\section{Fourier weights of fitting metrics: an inverse problem for a $1s$ density}

\subsection{Four metrics and their weights}

Replacing a density $\rho$ by a fitting function $g$ leaves the residual $D=\rho-g$. We use Hartree atomic units and take $D$ to be real, continuous, not identically zero and decaying at least exponentially with distance. A fitting metric is a kernel $K$ that assigns to the residual the squared norm
\begin{equation}
R=\iint D(\mathbf r_1)\,K(r_{12})\,D(\mathbf r_2)\,d^3r_1\,d^3r_2 ,
\qquad r_{12}=|\mathbf r_1-\mathbf r_2| .
\label{eq:real}
\end{equation}
Fourier transforms are defined by $\tilde D(\mathbf k)=\int D(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. For an integrable kernel with transform $w(k)$, the convolution theorem and Parseval's theorem give
\begin{equation}
R=\int w(k)\,|\tilde D(\mathbf k)|^2\,\frac{d^3k}{(2\pi)^3}.
\label{eq:fourier}
\end{equation}
We call $w$ the weight of the metric and treat kernels that are not integrable as limits of integrable ones.

The \emph{overlap metric} has the kernel $\delta(\mathbf r_1-\mathbf r_2)$. Its norm is $R_S=\int D^2\,d^3r$, and Parseval's theorem gives $w_S=1$.

For the \emph{Coulomb metric}, with kernel $1/r_{12}$, we start from the screened kernel with $\mu>0$:
\begin{equation}
\int\frac{e^{-\mu r}}{r}\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r
=\frac{4\pi}{k}\int_0^\infty e^{-\mu r}\sin kr\,dr
=\frac{4\pi}{k^2+\mu^2}.
\label{eq:yukawa}
\end{equation}
The limit $\mu\to0$ may be taken under the integral in Eq.~\eqref{eq:real} by dominated convergence and in Eq.~\eqref{eq:fourier} by monotone convergence. The potential error $\phi$ of the fit solves $\nabla^2\phi=-4\pi D$ and vanishes at infinity, so $\tilde\phi=4\pi\tilde D/k^2$. The transform of the field error $-\nabla\phi$ then has the squared modulus $16\pi^2|\tilde D|^2/k^2$, and
\begin{equation}
w_C=\frac{4\pi}{k^2},\qquad R_C=\frac{1}{4\pi}\int|\nabla\phi|^2\,d^3r .
\label{eq:coulomb}
\end{equation}

The \emph{potential metric} has the kernel $-r_{12}$, and for it we require a neutral residual, $\tilde D(0)=0$. The function $(e^{-\mu r}-1)/\mu$ tends to $-r$ as $\mu\to0$ and is bounded in magnitude by $r$. Its constant part contributes $-\tilde D(0)^2/\mu=0$ to Eq.~\eqref{eq:real}, which leaves the kernel $e^{-\mu r}/\mu$. Differentiating Eq.~\eqref{eq:yukawa} with respect to $\mu$ shows that this kernel has the transform $8\pi/(k^2+\mu^2)^2$. Letting $\mu\to0$ as before, and using $|\tilde\phi|^2=16\pi^2|\tilde D|^2/k^4$, we obtain
\begin{equation}
w_P=\frac{8\pi}{k^4},\qquad R_P=\frac{1}{2\pi}\int\phi^2\,d^3r .
\label{eq:potential}
\end{equation}
Minimising $R_P$ is therefore a least-squares fit of the potential. The Fourier integral converges at the origin because neutrality implies $\tilde D=O(k)$; for a charged residual its radial integrand would diverge as $k^{-2}$.

The \emph{attenuated metric} has the kernel $\operatorname{erfc}(\omega r_{12})/r_{12}$ with $\omega>0$. By Gauss's law, $\operatorname{erf}(\omega r)/r$ is the potential of the unit charge $(\omega^2/\pi)^{3/2}e^{-\omega^2r^2}$, whose transform is $e^{-k^2/4\omega^2}$. Subtracting this potential from $1/r$ gives
\begin{equation}
w_\omega=\frac{4\pi}{k^2}\,\bigl(1-e^{-u}\bigr)
=\frac{\pi}{\omega^2}\,\frac{1-e^{-u}}{u},
\qquad u=\frac{k^2}{4\omega^2}.
\label{eq:erfc}
\end{equation}
In the first form, $1-e^{-u}$ increases to 1 as $\omega\to0$. In the second, $(1-e^{-u})/u=\int_0^1e^{-uv}\,dv$ increases to 1 as $\omega\to\infty$. Monotone convergence yields two limits and two bounds:
\begin{equation}
\lim_{\omega\to0}R_\omega=R_C,\qquad
\lim_{\omega\to\infty}\omega^2R_\omega=\pi R_S,\qquad
R_\omega<\min\Bigl(R_C,\frac{\pi R_S}{\omega^2}\Bigr).
\label{eq:limits}
\end{equation}
Since $w_\omega$ decreases strictly with $\omega$ at every $k>0$, the norm $R_\omega$ falls continuously and strictly from $R_C$ to zero.

\subsection{The model and the data}

Let $\rho$ be the $1s$ density of a nonrelativistic hydrogen-like ion with a fixed point nucleus of charge $Z$, and let $g$ be one Gaussian of exponent $\beta$:
\begin{equation}
\rho=\frac{Z^3}{\pi}\,e^{-2Zr},\qquad
g=\Bigl(\frac{\beta}{\pi}\Bigr)^{3/2}e^{-\beta r^2}.
\label{eq:model}
\end{equation}
Both functions integrate to one, so the residual is neutral and all four metrics apply. We take as a premise that the mean square radius of $g$, which is $3/2\beta$, is at least that of $\rho$, which is $3/Z^2$. In terms of $b=\beta/Z^2$ this reads $0<b\le 1/2$.

Table~\ref{tab:data} lists six norms of one and the same residual. The values are made for the exercise and rounded to four significant figures. Each is assigned an independent error of zero mean and relative standard deviation $\eta=0.001$, rounding included. The three attenuated values belong to three runs with different, unrecorded $\omega$. The problem is to find $Z$, $\beta$ and the three attenuation parameters, together with their standard deviations. We treat $Z$ as continuous, so that its distance from an integer tests the model.

\begin{table}[ht]
\centering
\caption{Squared norms of the residual, made for the exercise (atomic units).}
\label{tab:data}
\begin{tabular}{llc}
\hline
Metric & Symbol & Value\\
\hline
Overlap & $R_S$ & $0.5698$\\
Coulomb & $R_C$ & $0.2581$\\
Potential & $R_P$ & $0.03811$\\
Attenuated, run 1 & $R_\omega$ & $0.2529$\\
Attenuated, run 2 & $R_\omega$ & $0.1177$\\
Attenuated, run 3 & $R_\omega$ & $0.007717$\\
\hline
\end{tabular}
\end{table}

The transform of $e^{-\mu r}/\mu$ found above, taken at $\mu=2Z$, gives $\tilde\rho=16Z^4/(4Z^2+k^2)^2$. With the scaled variables $q=k/Z$ and $t=\omega/Z$, the transform of the residual is
\begin{equation}
\tilde D=d(q)=\frac{16}{(4+q^2)^2}-e^{-q^2/4b}.
\label{eq:d}
\end{equation}
After the angular integration in Eq.~\eqref{eq:fourier}, each norm is a power of $Z$ times a function of the scaled parameters:
\begin{equation}
R_S=Z^3f_S(b),\quad R_C=Zf_C(b),\quad R_P=\frac{f_P(b)}{Z},\quad R_\omega=Zf_\omega(b,t).
\label{eq:scaling}
\end{equation}
For each metric $X$,
\begin{equation}
f_X=\int_0^\infty W_X(q)\,d(q)^2\,dq ,
\label{eq:f}
\end{equation}
where, with $u=q^2/4t^2$,
\begin{equation}
W_S=\frac{q^2}{2\pi^2},\quad W_C=\frac{2}{\pi},\quad
W_P=\frac{4}{\pi q^2},\quad W_\omega=\frac{2}{\pi}\bigl(1-e^{-u}\bigr).
\label{eq:W}
\end{equation}
The numerical values below follow from these one-dimensional integrals by quadrature.

\subsection{Inversion}

The nuclear charge cancels from the product of the Coulomb and potential norms:
\begin{equation}
R_CR_P=f_C(b)\,f_P(b).
\label{eq:product}
\end{equation}
To show that this equation determines $b$, we use $1+y<e^y$ for $y>0$. For $q>0$ and $b\le1/2$ it gives
\begin{equation}
\bigl(1+q^2/4\bigr)^{-2}>e^{-q^2/2}\ge e^{-q^2/4b},
\end{equation}
so $d(q)$ is positive. Furthermore,
\begin{equation}
-b\,\frac{\partial d}{\partial b}=p(q),\qquad p(q)=\frac{q^2}{4b}\,e^{-q^2/4b}>0 .
\label{eq:p}
\end{equation}
Hence $d^2$, and with it every $f_X$, decreases strictly with $b$ on the allowed interval. As $b\to0$, $d$ increases to $16/(4+q^2)^2$, which equals one at $q=0$; $f_P$ then diverges while $f_C$ stays positive. Equation~\eqref{eq:product} thus has one and just one solution whenever the product of the data is at least $f_C(1/2)f_P(1/2)=1.02 \times 10^{-4}$.

The data give $R_CR_P=0.009836$, which meets this condition, and the root is $b=0.24991$. There $f_C=0.08601$ and $f_P=0.1144$, so that
\begin{equation}
Z=\frac{R_C}{f_C(b)}=3.0007,\qquad \beta=bZ^2=2.2503.
\label{eq:Zbeta}
\end{equation}
The overlap datum has not entered this solution and can be compared with the prediction $R_S^{\mathrm{fit}}=Z^3f_S(b)=0.5706$.

Each attenuated datum lies between zero and $R_C$. Because $R_\omega$ is strictly monotonic, the equation
\begin{equation}
Zf_\omega(b,t)=R_\omega
\label{eq:tsolve}
\end{equation}
has a unique root $t$ for each run, and $\omega=Zt$. The three results are $\omega=0.755$, $3.003$ and $15.01$. The overlap bound in Eq.~\eqref{eq:limits} requires $\omega<(\pi R_S^{\mathrm{fit}}/R_\omega)^{1/2}$, and the right-hand side equals $2.66$, $3.90$ and $15.24$ for the three runs. The ratio of $\omega$ to its bound rises from run 1 to run 3, as the approach to the overlap limit demands.

\subsection{Propagation of the errors}

We work to first order in the relative errors $\epsilon_X=\delta R_X/R_X$ of the data. By Eqs.~\eqref{eq:f} and \eqref{eq:p}, the sensitivities to $b$ are the positive numbers
\begin{equation}
s_X=-\frac{\partial\ln f_X}{\partial\ln b}
=\frac{2}{f_X}\int_0^\infty W_X(q)\,d(q)\,p(q)\,dq .
\label{eq:s}
\end{equation}
At the solution, $s_S=0.834$, $s_C=1.57$ and $s_P=2.45$. Logarithmic differentiation of Eq.~\eqref{eq:scaling} gives
\begin{equation}
\epsilon_C=\delta\ln Z-s_C\,\delta\ln b,\qquad
\epsilon_P=-\delta\ln Z-s_P\,\delta\ln b .
\end{equation}
With $s=s_C+s_P$, the solution of this pair is
\begin{equation}
\delta\ln b=-\frac{\epsilon_C+\epsilon_P}{s},\qquad
\delta\ln Z=\frac{s_P\,\epsilon_C-s_C\,\epsilon_P}{s}.
\label{eq:dZ}
\end{equation}
The errors of $b$ and $Z$ come from the same two data, so they must be combined before squaring. For $\beta=bZ^2$ this gives
\begin{equation}
\delta\ln\beta=\frac{(2s_P-1)\,\epsilon_C-(2s_C+1)\,\epsilon_P}{s}.
\label{eq:dbeta}
\end{equation}
Variances of independent errors add, and the standard deviations, denoted by $\Delta$, are
\begin{equation}
\frac{\Delta Z}{Z}=\frac{\eta}{s}\sqrt{s_C^2+s_P^2},\qquad
\frac{\Delta\beta}{\beta}=\frac{\eta}{s}\sqrt{(2s_P-1)^2+(2s_C+1)^2}.
\label{eq:std}
\end{equation}
Since $s_C$ and $s_P$ are positive, $\Delta Z/Z$ lies between $\eta/\sqrt2$ and $\eta$ throughout the allowed interval of $b$. For the present data,
\begin{equation}
Z=3.0007\pm0.0022,\qquad \beta=2.2503\pm0.0032.
\end{equation}
The charge lies within one standard deviation of 3, which identifies the ion as $\mathrm{Li}^{2+}$.

The predicted overlap norm carries the error $\delta\ln R_S^{\mathrm{fit}}=3\,\delta\ln Z-s_S\,\delta\ln b=B_C\epsilon_C+B_P\epsilon_P$, with
\begin{equation}
B_C=\frac{3s_P+s_S}{s},\qquad B_P=\frac{s_S-3s_C}{s}.
\label{eq:B}
\end{equation}
Including the independent error of the overlap datum, $\ln(R_S/R_S^{\mathrm{fit}})$ has the standard deviation $H\eta$, where $H=(1+B_C^2+B_P^2)^{1/2}=2.46$. Its value is $-0.0015$, smaller in magnitude than $H\eta=0.0025$, so the redundant datum agrees with the model.

The attenuation parameter involves one more sensitivity,
\begin{equation}
\nu=-\frac{\partial\ln f_\omega}{\partial\ln t}
=\frac{4}{\pi f_\omega}\int_0^\infty u\,e^{-u}\,d(q)^2\,dq .
\label{eq:nu}
\end{equation}
The inequality $0<ue^{-u}<1-e^{-u}$ for $u>0$ implies $0<\nu<2$. Varying Eq.~\eqref{eq:tsolve} with $\delta\ln t=\delta\ln\omega-\delta\ln Z$ gives
\begin{equation}
\epsilon_\omega=(1+\nu)\,\delta\ln Z-s_\omega\,\delta\ln b-\nu\,\delta\ln\omega .
\end{equation}
Inserting Eq.~\eqref{eq:dZ}, we find $\delta\ln\omega=A_C\epsilon_C+A_P\epsilon_P-\epsilon_\omega/\nu$, with
\begin{equation}
A_C=\frac{(1+\nu)s_P+s_\omega}{\nu s},\qquad
A_P=\frac{s_\omega-(1+\nu)s_C}{\nu s}.
\label{eq:A}
\end{equation}
The relative error of the data is therefore multiplied by a factor $G$:
\begin{equation}
\frac{\Delta\omega}{\omega}=G\eta,\qquad G=\sqrt{A_C^2+A_P^2+\nu^{-2}} .
\label{eq:G}
\end{equation}

\begin{table}[ht]
\centering
\caption{Inferred attenuation parameters (atomic units) and their error coefficients.}
\label{tab:omega}
\begin{tabular}{ccccccc}
\hline
Run & $\omega\pm\Delta\omega$ & $\nu$ & $s_\omega$ & $A_C$ & $A_P$ & $G$\\
\hline
1 & $0.755\pm0.014$ & $0.0788$ & $1.53$ & $13.2$ & $-0.505$ & $18.3$\\
2 & $3.003\pm0.005$ & $1.21$ & $1.08$ & $1.33$ & $-0.490$ & $1.64$\\
3 & $15.01\pm0.02$ & $1.94$ & $0.850$ & $1.03$ & $-0.482$ & $1.25$\\
\hline
\end{tabular}
\end{table}

Table~\ref{tab:omega} shows that data of equal relative precision fix $\omega$ more than ten times less precisely, in relative terms, in run 1 than in run 3. To check the linearisation in run 1, we multiply its datum by $1+\eta$ and solve Eq.~\eqref{eq:tsolve} again. The resulting change of $\ln\omega$ is $-0.0130$, against the first-order value $-\eta/\nu=-0.0127$.

\subsection{Error amplification in the two limits}

As $t\to\infty$, both $t^2(1-e^{-u})$ and $t^2ue^{-u}$ tend to $q^2/4$ and are bounded by it. Dominated convergence in Eqs.~\eqref{eq:s} and \eqref{eq:nu} gives $s_\omega\to s_S$ and $\nu\to2$. Comparison of Eqs.~\eqref{eq:A} and \eqref{eq:B} then shows that $A_C\to B_C/2$ and $A_P\to B_P/2$, so
\begin{equation}
\lim_{t\to\infty}G=\frac H2=1.23.
\end{equation}
In the overlap limit the inversion reduces to $\omega=(\pi R_S^{\mathrm{fit}}/R_\omega)^{1/2}$, and the square root halves the relative error of the quotient.

As $t\to0$, the factor $e^{-u}$ confines the difference $f_C-f_\omega$ to small $q$. There Eq.~\eqref{eq:d} gives $d=\kappa q^2+O(q^4)$ with $\kappa=(1-2b)/4b$, the constant term being absent because the residual is neutral. For $b<1/2$ the coefficient $\kappa$ is positive, and at the solution it equals $0.500$. Since $d/q^2$ is bounded, substituting $q=2tv$ and applying dominated convergence yields the leading terms
\begin{equation}
f_C-f_\omega\simeq\frac{2\kappa^2}{\pi}\int_0^\infty q^4e^{-q^2/4t^2}\,dq
=\frac{24\kappa^2}{\sqrt\pi}\,t^5,
\qquad
\nu\simeq\frac{120\,\kappa^2}{\sqrt\pi\,f_C}\,t^5 .
\label{eq:small}
\end{equation}
In the same limit $s_\omega\to s_C$, so that $\nu A_C\to1$ and $\nu A_P\to0$. Equation~\eqref{eq:G} becomes
\begin{equation}
G\simeq\frac{\sqrt2}{\nu}\simeq\frac{\sqrt{2\pi}\,f_C}{120\,\kappa^2}\Bigl(\frac Z\omega\Bigr)^5 .
\end{equation}
In the Coulomb limit the error amplification thus diverges as $\omega^{-5}$. The information on $\omega$ then resides in $\ln(R_C/R_\omega)$, whose standard deviation is $\sqrt2\,\eta$. Solving $\ln(f_C/f_\omega)=\sqrt2\,\eta$ with the full integrals of Eq.~\eqref{eq:f} gives the threshold $\omega_*=0.40$. For $\omega<\omega_*$, the attenuated and Coulomb norms of this residual differ by less than one standard deviation, and data of this precision do not distinguish the attenuated metric from the Coulomb metric at that level.

The attenuated norm leaves a plateau at $R_C$ and approaches the overlap limit $\pi R_S^{\mathrm{fit}}/\omega^2$ as $\omega$ grows, staying below the bound of Eq.~\eqref{eq:limits}; the figure shows both for the fitted values $Z=3.0007$ and $b=0.24991$. On the logarithmic axes the slope of $R_\omega$ is $-\nu$, so the flatter the curve, the less precisely a datum fixes $\omega$. Run 1 lies above $\omega_*$ but still at the edge of the plateau, where $G=18.3$, whereas run 3 lies where the slope is close to $-2$ and $G=1.25$.

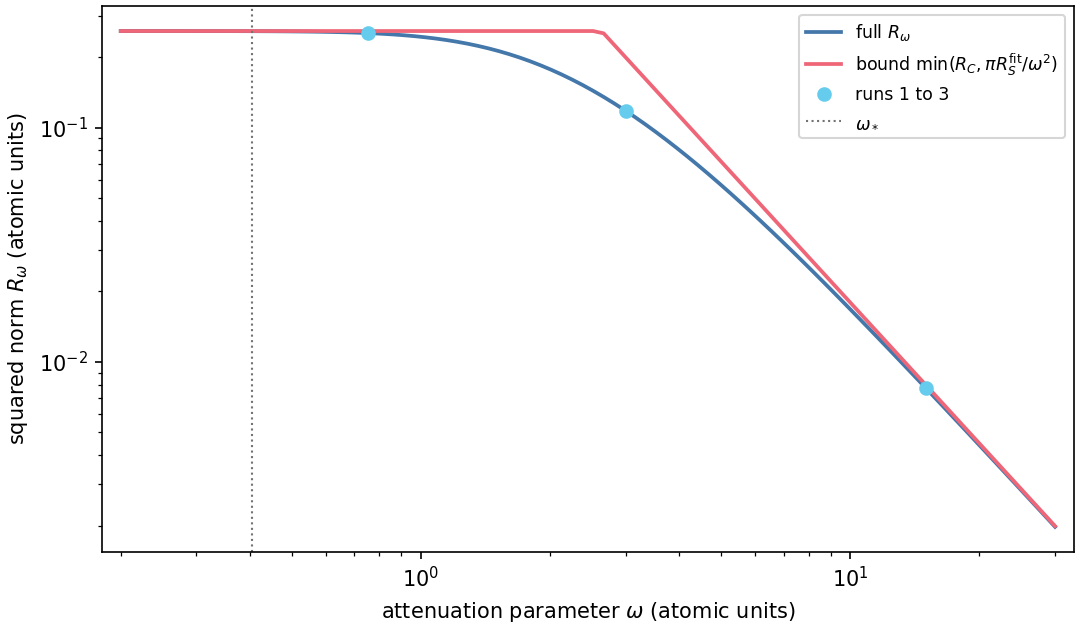

